\section{Net airflow that stops thermal exchange through an open door}

Two rooms are joined by a rectangular opening of width $W$ and height $H$. The height $z$ runs upward from the sill at $z=0$ to the upper edge at $z=H$. The colder room carries the index c, the warmer room the index w, and $\Delta T=T_{\mathrm w}-T_{\mathrm c}>0$. One of the two is the protected room, from which a net volume flow $Q\ge 0$ leaves through the opening. The problems lead from the pressure difference across the opening to the smallest $Q$ that keeps the neighbour's air out.

The premises are these. Away from the opening the air in each room is at rest and has a uniform, steady temperature. Both rooms hold an ideal gas of the same composition. The flow through the opening is steady, and air and its heat cross the opening with this flow alone, so that conduction and turbulent mixing against the stream are left out.

\subsection*{Problem 1. Pressure difference across the opening}

Express the density difference by the temperatures, and find how the pressure difference between the rooms depends on height.

\paragraph{Solution.}
The two densities are evaluated at one common pressure $p$ and are taken as constant over the height of the opening. With the molar mass $M$ and the gas constant $R$ they are $\rho_i=pM/(RT_i)$. Let $\rho_0=(\rho_{\mathrm c}+\rho_{\mathrm w})/2$ be the mean density and $T_{\mathrm m}=(T_{\mathrm c}+T_{\mathrm w})/2$ the mean temperature. The reduced gravity is defined with the mean density:
\begin{equation}
g'=g\,\frac{\rho_{\mathrm c}-\rho_{\mathrm w}}{\rho_0}
=g\,\frac{1/T_{\mathrm c}-1/T_{\mathrm w}}{\tfrac12\left(1/T_{\mathrm c}+1/T_{\mathrm w}\right)}
=g\,\frac{\Delta T}{T_{\mathrm m}} .
\label{eq:gprime}
\end{equation}
The last step multiplies numerator and denominator by $T_{\mathrm c}T_{\mathrm w}$.

Air at rest obeys $p_i(z)=p_i(0)-\rho_i g z$. Subtraction gives
\begin{equation}
p_{\mathrm c}(z)-p_{\mathrm w}(z)
=p_{\mathrm c}(0)-p_{\mathrm w}(0)-\rho_0 g' z
=\rho_0 g'\,(z_{\mathrm n}-z),
\label{eq:dp}
\end{equation}
where $z_{\mathrm n}=[p_{\mathrm c}(0)-p_{\mathrm w}(0)]/(\rho_0 g')$ is the neutral level, at which the two pressures are equal. Below it the colder room has the higher pressure, above it the warmer room. The neutral level may lie outside the interval from $0$ to $H$; the pressure difference then has one sign over the whole opening.

\subsection*{Problem 2. Flow through a strip next to the neutral level}

Find the air speed at height $z$, and the volume flow through a strip of the opening that starts at the neutral level and has the thickness $\ell$.

\paragraph{Solution.}
Three further premises are needed. Streamlines are horizontal and start from rest in the room of higher pressure. In the plane of the opening the stream has the pressure of the receiving room at the same height. The density $\rho_0$ stands for the inertia of both streams (Boussinesq approximation). Bernoulli's equation for frictionless flow then reads $\tfrac12\rho_0v^2=|p_{\mathrm c}-p_{\mathrm w}|$, and with \eqref{eq:dp}
\begin{equation}
v(z)=\sqrt{2g'\,|z-z_{\mathrm n}|}\,.
\label{eq:v}
\end{equation}
Friction and contraction of the stream enter through a discharge coefficient $C_d$, which multiplies the volume flow and has the same value at all heights and for both directions. With the distance $y=|z-z_{\mathrm n}|$ from the neutral level, the strip carries
\begin{equation}
C_dW\int_0^{\ell}\sqrt{2g'y}\;dy
=\frac23\,C_dW\sqrt{2g'}\;\ell^{3/2}
=Q_*\left(\frac{\ell}{H}\right)^{3/2},
\label{eq:strip}
\end{equation}
with the abbreviation
\begin{equation}
Q_*=\frac23\,C_dW\sqrt{2g'H^3}\,.
\label{eq:qstar}
\end{equation}
Thus $Q_*$ is the flow through the whole opening when the neutral level lies at one of its horizontal edges.

\subsection*{Problem 3. Exchange without net flow}

The protected room receives as much air as it loses through the opening. Find the volume flow $Q_0$ in each direction.

\paragraph{Solution.}
The neutral level divides the opening into strips of thickness $z_{\mathrm n}$ and $H-z_{\mathrm n}$, with opposite flow directions. By \eqref{eq:strip} the flows are equal when the thicknesses are equal, so $z_{\mathrm n}=H/2$. Each strip carries
\begin{equation}
Q_0=\frac{Q_*}{2^{3/2}}=\frac{C_d}{3}\,W\sqrt{g'H^3}\,.
\label{eq:q0}
\end{equation}
The colder air moves through the lower half and the warmer air through the upper half.

\subsection*{Problem 4. Threshold of one-way outflow}

A net flow $Q$ now leaves the protected room. Show that air from the neighbour enters if $Q<Q_*$ and does not enter if $Q\ge Q_*$, whichever room is the warmer one.

\paragraph{Solution.}
In steady state $Q$ equals the supply to the protected room minus the air removed from it by paths other than the door. Let $s=z_{\mathrm n}/H$ if the protected room is the colder one, and $s=1-z_{\mathrm n}/H$ if it is the warmer one. In both cases air leaves through a strip of thickness $sH$ next to the neutral level, as long as $0\le s\le1$, and the remaining strip of thickness $(1-s)H$ carries the backflow
\begin{equation}
B=Q_*(1-s)^{3/2}.
\label{eq:back}
\end{equation}
For $s>1$ the neutral level lies outside the opening, and all of the opening carries outflow. It spans the distances from $(s-1)H$ to $sH$ from the neutral level. The net flow is therefore
\begin{equation}
\frac{Q}{Q_*}=
\begin{cases}
s^{3/2}-(1-s)^{3/2}, & 0\le s\le 1,\\[2pt]
s^{3/2}-(s-1)^{3/2}, & s>1 .
\end{cases}
\label{eq:net}
\end{equation}
The derivatives with respect to $s$ are $\tfrac32(\sqrt s+\sqrt{1-s})$ and $\tfrac32(\sqrt s-\sqrt{s-1})$. Both are positive, and the two branches meet at $s=1$ with $Q=Q_*$. Hence $Q$ grows steadily with $s$: a flow below $Q_*$ belongs to $s<1$ and leaves a positive backflow, whereas a flow of $Q_*$ or more belongs to $s\ge1$ and leaves none. The condition for one-way outflow is
\begin{equation}
Q\ \ge\ Q_*=\frac23\,C_dW\sqrt{2g'H^3}=2\sqrt2\,Q_0 .
\label{eq:result}
\end{equation}

\subsection*{Problem 5. Backflow below the threshold}

Express the backflow $B$ by the ratio $q=Q/Q_*$ for $0\le q\le1$. What remains of the exchange when the net flow equals $Q_0$?

\paragraph{Solution.}
Set $a=\sqrt s$, $b=\sqrt{1-s}$ and $d=a-b$. From $a^2+b^2=1$ follows $ab=(1-d^2)/2$, and the first line of \eqref{eq:net} becomes
\begin{equation}
q=a^3-b^3=d\,(a^2+ab+b^2)=\tfrac12\,d\,(3-d^2).
\label{eq:cubic}
\end{equation}
The range $0\le q\le1$ corresponds to $\tfrac12\le s\le1$ and $0\le d\le1$, where the right-hand side increases with $d$ and the root is unique. The substitution $d=2\sin\theta$ turns \eqref{eq:cubic} into $q=3\sin\theta-4\sin^3\theta=\sin3\theta$, so that
\begin{equation}
\theta=\tfrac13\arcsin q ,\qquad 0\le\theta\le\pi/6 .
\label{eq:theta}
\end{equation}
Furthermore $(a+b)^2=1+2ab=2-d^2=2\cos2\theta$. With $b=[(a+b)-d]/2$ and $B=Q_*b^3$ the backflow is
\begin{equation}
B=Q_*\left(\sqrt{\tfrac12\cos2\theta}-\sin\theta\right)^3 .
\label{eq:bclosed}
\end{equation}
At $q=0$ this gives $Q_*/2^{3/2}=Q_0$, and at $q=1$ it gives zero, in agreement with Problems 3 and 4.

For $Q=Q_0$ the ratio is $q=1/(2\sqrt2)$, and \eqref{eq:bclosed} yields $B=$ 0.542 $Q_0$. A net flow equal to the original exchange flow thus leaves more than half of the backflow in place. The added air shifts the neutral level and raises the outflow as well; it does not cancel the incoming stream one for one.

The backflow falls ever more slowly as the net flow grows, and it vanishes only at $Q=Q_*$. The plot shows $B$ and the outflow $Q+B$ against $q$, all in units of $Q_*$, so that no particular door or temperature difference has to be chosen. For comparison, a backflow cancelled one for one would follow $Q_0-Q$ and would already end at $Q=Q_0$.

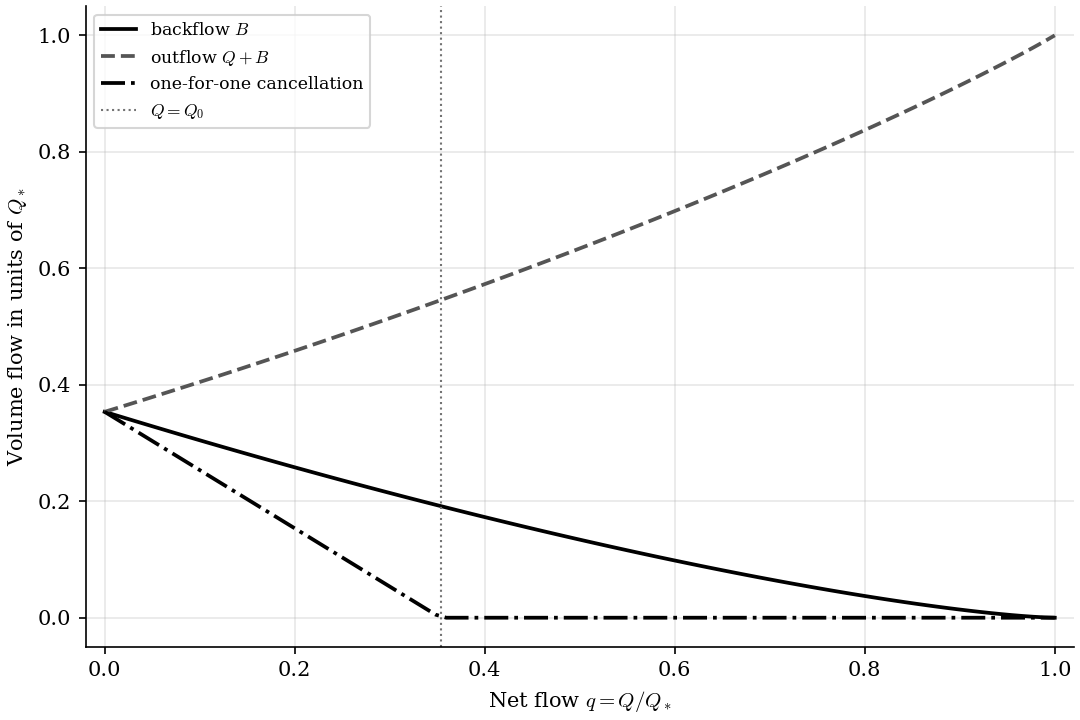

\subsection*{Problem 6. A door between rooms that differ by 1 K}

A cleanroom and its neighbour differ in temperature by 1 K and are joined by an open door of height 2 m. Find the net flow that stops the entry of the neighbour's air, the pressure difference at that flow, and the temperature difference that a net flow of 0.2 m$^3$/s can hold back.

\paragraph{Solution.}
The model door has an assumed width of 1 m and an assumed discharge coefficient of 0.6. The mean temperature is assumed to be 295 K, and $g=$ 9.81 m/s$^2$. Equation \eqref{eq:gprime} gives $g'=$ 0.0333 m/s$^2$. From \eqref{eq:q0} and \eqref{eq:result} follow

\begin{center}
$Q_0=$ 0.103 m$^3$/s, \qquad $Q_*=$ 0.292 m$^3$/s $=$ 1050 m$^3$/h.
\end{center}

The threshold corresponds to a mean outward velocity $Q_*/(WH)$ of 0.146 m/s over the door area. Equation \eqref{eq:bclosed} gives the backflow at intermediate net flows, and the total outflow is $Q+B$:

\begin{center}
\begin{tabular}{lccc}
\hline
Net flow & $Q$ (m$^3$/s) & $B$ (m$^3$/s) & $Q+B$ (m$^3$/s)\\
\hline
$0$ & 0 & 0.103 & 0.103\\
$Q_0$ & 0.103 & 0.0559 & 0.159\\
$2Q_0$ & 0.206 & 0.0186 & 0.225\\
$2\sqrt2\,Q_0$ & 0.292 & 0 & 0.292\\
\hline
\end{tabular}
\end{center}

At the threshold the pressure difference vanishes at one horizontal edge of the door and reaches $\rho_0g'H$ at the other. For a model gas with an assumed molar mass of 29 g/mol at an assumed pressure of 100 kPa this is 0.0786 Pa. If the cleanroom is the colder room, its overpressure has this value at the sill and is zero at the upper edge. If it is the warmer room, the two edges change places, and the overpressure at the sill is zero. The required volume flow is the same in both cases.

For the last question, \eqref{eq:result} with $Q=Q_*$ is squared and solved for the temperature difference by means of \eqref{eq:gprime}:
\begin{equation}
\Delta T_{\max}=\frac{9\,T_{\mathrm m}}{8\,gH^3}\left(\frac{Q}{C_dW}\right)^2 .
\label{eq:dtmax}
\end{equation}
At the same mean temperature, a net flow of 0.2 m$^3$/s holds back a difference of up to 0.470 K. This is less than the 1 K of the setting, so at that flow the neighbour's air still enters. Because $\Delta T_{\max}$ grows as $Q^2$, doubling the net flow raises the permitted temperature difference fourfold.